These slices come from a two-band tight-binding model of a magnetic Weyl metal, with independent electrons at zero temperature. The Berry phase around a slice's Fermi loop gives the flux of Berry curvature through its occupied states, but only modulo $2\pi$. Two recipes try to supply the missing multiple; $C$ is the Chern number of the full lower band.

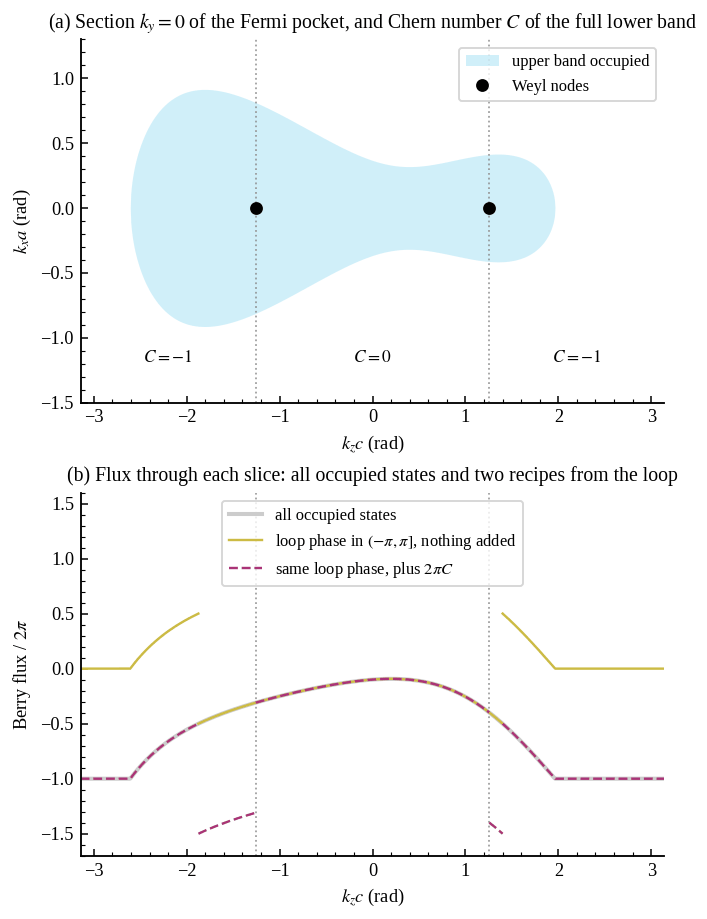

**1. Which recipe suits slices beyond the ends of the pocket?**

Adding $2\pi C$. With no Fermi loop, there is no loop phase to report, and yellow lies at zero. The full lower band still carries flux, and magenta follows grey.

**2. Which is better just outside either Weyl node?**

Adding nothing: here yellow follows grey, while magenta lies one unit below. Just left of the left node, grey reads about $-0.3$. The lower band supplies $-1$, so the upper band must hold about $+0.7$. A phase confined to $(-\pi,\pi]$ reports this as $-0.3$, already the total. Adding $C$ counts the lower band twice.

**3. Which recipe does less damage to the Hall conductivity?**

The intrinsic conductivity, in units of $e^2/(hc)$ with $c$ the lattice period along $z$, is minus the average of panel (b) over the full $k_zc$ period. Magenta is one unit too low over strips about 0.6 and 0.15 wide, so the conductivity comes out too high by $0.75/2\pi\approx0.12$. Yellow is one unit too high from each break to the zone boundary, over a total width of about 3.0, making the conductivity too low by $3.0/2\pi\approx0.48$. Adding $2\pi C$ wins overall, though it loses near the nodes.

**4. Can loop phases match the sum over all occupied states?**

Yes, with one Chern number. Start at the left edge with $C=-1$, then join the yellow pieces by whole units so that the flux stays continuous. It must, because no bands touch at the Fermi level. This needs slices close enough that the flux changes by less than $\pi$ between neighbours. On an isolated slice, the direct sum is the safer choice: it needs no neighbours to fix the integer.